MAXIMUM MASK WIDTH FREE OF NUCLEATION

A mask stripe between two growing windows stays free of nuclei as long as adatoms leave it fast enough. They leave by diffusing to the windows or by desorbing. If nuclei form where the adatom density reaches a critical value nc, the stripe is clean for widths W below

Wc = 2 λ arccosh[ 1 / (1 − nc/(Fτ)) ],  λ = √(Dτ),  when Fτ > nc,

and for every finite width when Fτ ≤ nc. Here F is the arrival rate per area, τ the mean time before desorption and D the diffusion coefficient on the mask. This page derives the result for InP selective-area growth with a silicon nitride (SiN) mask, works out its limits, and ends with a numerical case.

1. GEOMETRY, SYMBOLS AND PREMISES

The mask stripe covers −W/2 < x < W/2 and is long and uniform along y. InP grows in the windows on both sides. The adatoms are the indium-bearing species on the mask, and n(x,t) is their number per area. The phosphorus supply is held fixed, and D, τ and nc are the values that belong to that supply.

The derivation uses six premises.

P1. The density depends on x and t, not on y.

P2. Adatoms arrive from the gas at the rate F per area and time. F is the same at every point of the mask and does not depend on n or W.

P3. Adatoms move independently of each other with a constant D. Their current per length of stripe, counted positive towards +x, is J = −D ∂n/∂x.

P4. Each adatom desorbs with the probability 1/τ per time. The loss per area and time is therefore n/τ.

P5. The window edges are perfect sinks: an adatom that reaches an edge is incorporated at once. This gives n = 0 at x = −W/2 and at x = +W/2. The edges stay in place.

P6. Nuclei form where n reaches nc. A stripe is called clean if its steady density lies below nc everywhere.

P6 also means that a stripe without nuclei has no further loss channel on the mask. The density can therefore be calculated from P1 to P5 alone and compared with nc afterwards.

2. THE BALANCE EQUATION

Take a strip of the mask from x to x + Δx, with unit length along y. The number of adatoms in it changes for three reasons:

• the current brings in J(x) and takes out J(x + Δx);
• the gas supplies F Δx;
• desorption removes n Δx/τ, with n taken as the mean over the strip.

Hence

Δx ∂n/∂t = J(x) − J(x + Δx) + F Δx − n Δx/τ.

Divide by Δx and let Δx go to zero. The difference of the currents becomes −∂J/∂x, which is D ∂²n/∂x² by P3. The balance is

∂n/∂t = D ∂²n/∂x² + F − n/τ.   (1)

In the steady state the left side vanishes. Multiplying by τ and writing λ² = Dτ gives

λ² n″ − n + Fτ = 0,   (2)

where a prime denotes d/dx. Two scales appear. The length λ is the diffusion length on the mask. The density Fτ is the value at which arrival and desorption balance without any diffusion, since F = n/τ gives n = Fτ.

3. THE STEADY PROFILE

Let u = Fτ − n be the amount by which the density falls short of Fτ. Since Fτ is constant, u″ = −n″, and (2) becomes

λ² u″ = u.

Its general solution is

u = A cosh(x/λ) + B sinh(x/λ).

By P5, u = Fτ at both edges. The two conditions are

A cosh(W/2λ) + B sinh(W/2λ) = Fτ,
A cosh(W/2λ) − B sinh(W/2λ) = Fτ,

where W/2λ stands for W/(2λ). Subtracting them gives 2B sinh(W/2λ) = 0. The hyperbolic sine is positive for W > 0, so B = 0. Adding them gives A = Fτ/cosh(W/2λ). Both constants are fixed, so the steady state is unique:

n(x) = Fτ [ 1 − cosh(x/λ)/cosh(W/2λ) ].   (3)

The slope of this profile is

n′(x) = −(Fτ/λ) sinh(x/λ)/cosh(W/2λ).   (4)

It is positive for x < 0 and negative for x > 0. The density therefore has its maximum in the middle of the stripe, at the point farthest from both sinks.

4. CHECK: WHERE THE ADATOMS GO

A correct profile must account for every arriving adatom. Per length of stripe, FW adatoms arrive in unit time.

At the right edge the outward current is −D n′(W/2). With (4) and Dτ/λ = λ it equals

J_edge = Fλ tanh(W/2λ).

By symmetry the left edge takes the same amount. The desorbed number follows by integrating (3):

(1/τ) ∫ n dx = F [ W − 2λ tanh(W/2λ) ],

with the integral running over the whole stripe. The two edge currents and the desorption add up to FW, as required.

The fraction of arriving adatoms that reaches the windows is

2 J_edge/(FW) = tanh(W/2λ)/(W/2λ).   (5)

For W much smaller than λ this fraction tends to 1, because tanh s/s → 1 as s → 0. For W much larger than λ it tends to 2λ/W: the windows then collect the equivalent of one diffusion length of mask on each side.

5. FROM THE CENTRE DENSITY TO THE WIDTH

Setting x = 0 in (3) gives the highest density on the mask:

n₀(W) = Fτ [ 1 − 1/cosh(W/2λ) ].   (6)

Since cosh increases for positive argument, n₀ increases with W. It starts from 0 at W = 0 and approaches Fτ from below as W → ∞.

Because n₀ is the maximum of the profile, the stripe is clean if and only if n₀ < nc. Define the ratio

r = nc/(Fτ).

Dividing n₀ < nc by Fτ and rearranging gives

1/cosh(W/2λ) > 1 − r.   (7)

Two cases follow.

Case r ≥ 1, that is Fτ ≤ nc. The right side of (7) is zero or negative, while the left side is positive. The inequality holds for every finite W, so every finite width is clean. Desorption alone caps the density at Fτ, and the cap does not exceed nc.

Case r < 1, that is Fτ > nc. Both sides of (7) are positive. Taking reciprocals reverses the inequality:

cosh(W/2λ) < 1/(1 − r).

The right side is greater than 1, so its arccosh is real and positive. Since arccosh is an increasing function, the condition becomes W < Wc with

Wc = 2λ arccosh[ 1/(1 − r) ].   (8)

At W = Wc the steady centre density equals nc. By P6 this width no longer counts as clean, so Wc is the upper bound of the clean widths and does not itself belong to them.

6. TWO OTHER FORMS OF THE SAME WIDTH

The identity arccosh z = ln[z + √(z² − 1)] holds for z ≥ 1. With z = 1/(1 − r),

√(z² − 1) = √(1 − (1 − r)²)/(1 − r) = √(r(2 − r))/(1 − r),

and therefore

Wc = 2λ ln{ [1 + √(r(2 − r))]/(1 − r) }.   (9)

A second form uses cosh s − 1 = 2 sinh²(s/2). At the threshold s = Wc/2λ, and

cosh s − 1 = 1/(1 − r) − 1 = r/(1 − r).

Hence sinh²(s/2) = r/[2(1 − r)]. Solving for s and inserting r = nc/(Fτ) gives

Wc = 4λ arsinh √{ nc/[2(Fτ − nc)] }.   (10)

Form (9) displays what happens when Fτ comes down to nc. Form (10) makes the limit of slow desorption easy to take.

7. THE LIMIT WITHOUT DESORPTION

Let τ → ∞ with D, F and nc fixed. Then r → 0, and the argument of arsinh in (10) also tends to zero. There arsinh q/q → 1, and nc/[2(Fτ − nc)] may be replaced by nc/(2Fτ) because the ratio of the two tends to 1. Thus

Wc → 4 √(Dτ) √(nc/(2Fτ)) = √(8 D nc/F) ≡ W₀.   (11)

The desorption time cancels. The same width follows directly from the balance without the loss term. Then D n″ = −F, and the solution that vanishes at both edges is

n(x) = (F/2D)(W²/4 − x²).

Its centre value is FW²/(8D). Setting this equal to nc gives W₀ again.

The first correction for slow desorption comes from expanding (10) in r. Put q = √{r/[2(1 − r)]}. To the required order,

q = √(r/2) (1 + r/2),  arsinh q = q (1 − q²/6),  q² = r/2.

The factors multiply to 1 + r/2 − r/12 = 1 + 5r/12, so that

Wc = W₀ [ 1 + 5r/12 + O(r²) ].   (12)

Desorption thus widens the clean stripe. This holds for all r between 0 and 1, not just for small r. For s > 0,

d/ds (1 − 1/cosh s) = tanh s/cosh s < s,

because tanh s < s and 1/cosh s < 1. Integrating from 0 to s gives 1 − 1/cosh s < s²/2. At s = Wc/2λ the left side equals r, so r < Wc²/(8λ²). Hence Wc > λ√(8r) = W₀.

A design made with W₀ is therefore on the safe side within this model: a stripe narrower than W₀ is also narrower than Wc.

8. THE APPROACH TO A MASK THAT IS CLEAN AT ANY WIDTH

Now let Fτ fall towards nc from above, so that r → 1 from below. In (9) the square root tends to 1 and the numerator tends to 2. Therefore

Wc − 2λ ln[ 2/(1 − r) ] → 0.   (13)

The permitted width grows without bound, but logarithmically in 1/(1 − r). This joins the two cases of section 5: the finite bound for r < 1 moves to infinity as r reaches 1.

9. READING THE RESULT AS A LIMIT ON THE FLUX

With a finished mask, W is given and F is to be chosen. Solving n₀ < nc for F in (6) gives

F < F_max(W) = (nc/τ) / [ 1 − 1/cosh(W/2λ) ].   (14)

The denominator lies between 0 and 1, so F_max exceeds nc/τ for every finite width. It decreases with W towards nc/τ.

The response of Wc to a small change in flux follows from (8). Let s = Wc/2λ, so that 1/cosh s = 1 − r. Differentiating gives

(tanh s/cosh s) ds = dr.

At fixed D, τ and nc, r is proportional to 1/F, so dr = −r d ln F. With r = 1 − 1/cosh s,

d ln Wc/d ln F = −(cosh s − 1)/(s tanh s).

Using (cosh s − 1)/sinh s = tanh(s/2) and tanh(s/2) cosh s = sinh s − tanh(s/2), this becomes

d ln Wc/d ln F = −[ sinh s − tanh(s/2) ]/s.   (15)

As s → 0 the right side tends to −1/2, which agrees with W₀ ∝ F^(−1/2). For s > 0, sinh s > s and tanh(s/2) < s/2, so the magnitude is greater than 1/2. Desorption thus makes the permitted width more sensitive to the flux than the square-root law suggests.

10. START-UP DOES NOT OVERSHOOT

The criterion uses the steady density. It remains to show that a run which begins with an empty mask does not pass through a higher density on the way.

Let the flux be switched on at t = 0 with n = 0. Call the steady profile (3) n_s(x), and let v = n_s − n. Subtracting (1) from its steady version removes F:

∂v/∂t = D ∂²v/∂x² − v/τ.

The function exp(t/τ) v then obeys the heat equation without a loss term. It vanishes at both edges and starts from n_s, which is positive inside the stripe. By the maximum principle for the heat equation it stays positive inside. Hence n < n_s at every finite time, and a stripe with W < Wc stays below nc throughout the start-up.

The time course follows from a cosine series. The functions cos(k_m x), with k_m = (2m + 1)π/W and m = 0, 1, 2, …, vanish at the edges. On the stripe, the constant F has the coefficients 4F(−1)^m/[(2m + 1)π] in this series. Each mode relaxes at its own rate

γ_m = 1/τ + D k_m²,

and the centre density is

n(0,t) = Σ_m 4F(−1)^m/[(2m + 1)π γ_m] · [1 − exp(−γ_m t)].   (16)

As t → ∞ the sum must equal n₀ from (6), which gives a second route to the centre density. The slowest mode has the relaxation time 1/γ₀ = 1/(1/τ + π²D/W²).

For W > Wc the centre density tends to a value above nc, so it reaches nc after a finite time and nuclei form. For W = Wc it approaches nc without reaching it at a finite time. This borderline width is excluded by the steady-state convention in P6.

11. NUMERICAL ILLUSTRATION: InP WINDOWS IN A SiN MASK AT 600 °C

With 0 °C at 273.15 K, the temperature is 873.15 K. The kinetic parameters below are assumed values of a model system, so the resulting widths belong to the model and are not measured properties of InP or SiN.

Let diffusion and desorption be thermally activated:

D = D₀ exp(−E_d/k_BT),  τ = τ₀ exp(E_a/k_BT).

The assumed parameters are

• diffusion prefactor D₀ = 10⁻³ cm²/s and barrier E_d = 0.5 eV;
• desorption prefactor τ₀ = 10⁻¹³ s and energy E_a = 2.0 eV;
• arrival rate F = 5 × 10¹⁴ cm⁻² s⁻¹;
• critical density nc = 10¹³ cm⁻².

Step 1: kinetics. The formulas give D = 1.30 × 10⁻⁶ cm²/s and τ = 35.0 ms. The diffusion length is λ = √(Dτ) = 2.13 µm.

Step 2: which case applies. The density without diffusion is Fτ = 1.75 × 10¹³ cm⁻². It exceeds nc, and r = 0.572. There is a finite maximum width.

Step 3: the width. Equation (8) gives

Wc = 6.36 µm.

Without desorption, (11) would give W₀ = 4.56 µm. The larger value of Wc agrees with section 7.

Step 4: two stripes. A stripe of 5 µm has the centre density 7.61 × 10¹² cm⁻², which is below nc: it is clean. Its width lies between W₀ and Wc, so it owes its cleanness to desorption. By (5), the windows collect the fraction 0.704 of the adatoms that arrive on it, and the slowest start-up mode decays in 12.5 ms. A stripe of 8 µm would have the steady centre density 1.23 × 10¹³ cm⁻² if no nuclei formed. This is above nc, so nuclei do form.

The plot below shows the flux limit F_max(W) from (14) and its counterpart without desorption, 8Dnc/W², both at 600 °C with nc = 10¹³ cm⁻²; a stripe is clean below its limit. The 5 µm stripe lies between the two curves, so it is clean only because adatoms desorb, while the 8 µm stripe lies above both. For wide stripes F_max levels off towards nc/τ, whereas the limit without desorption keeps falling.

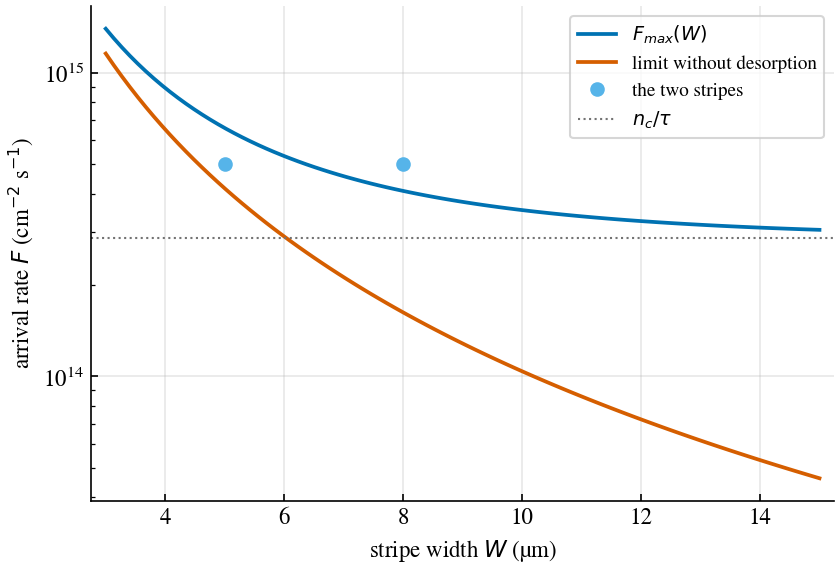

Step 5: flux and temperature. At the threshold, (15) gives d ln Wc/d ln F = −0.990. To first order, a flux higher by 1 percent narrows the permitted stripe by 0.990 percent.

If F, nc and the activation parameters are held fixed, heating shortens τ. The condition Fτ ≤ nc is then met for

T ≥ E_a/[k_B ln(nc/(Fτ₀))] = 892 K,

or 619 °C. From this temperature upwards, every finite stripe width in the model is clean. At 600 °C, the bound is Wc = 6.36 µm.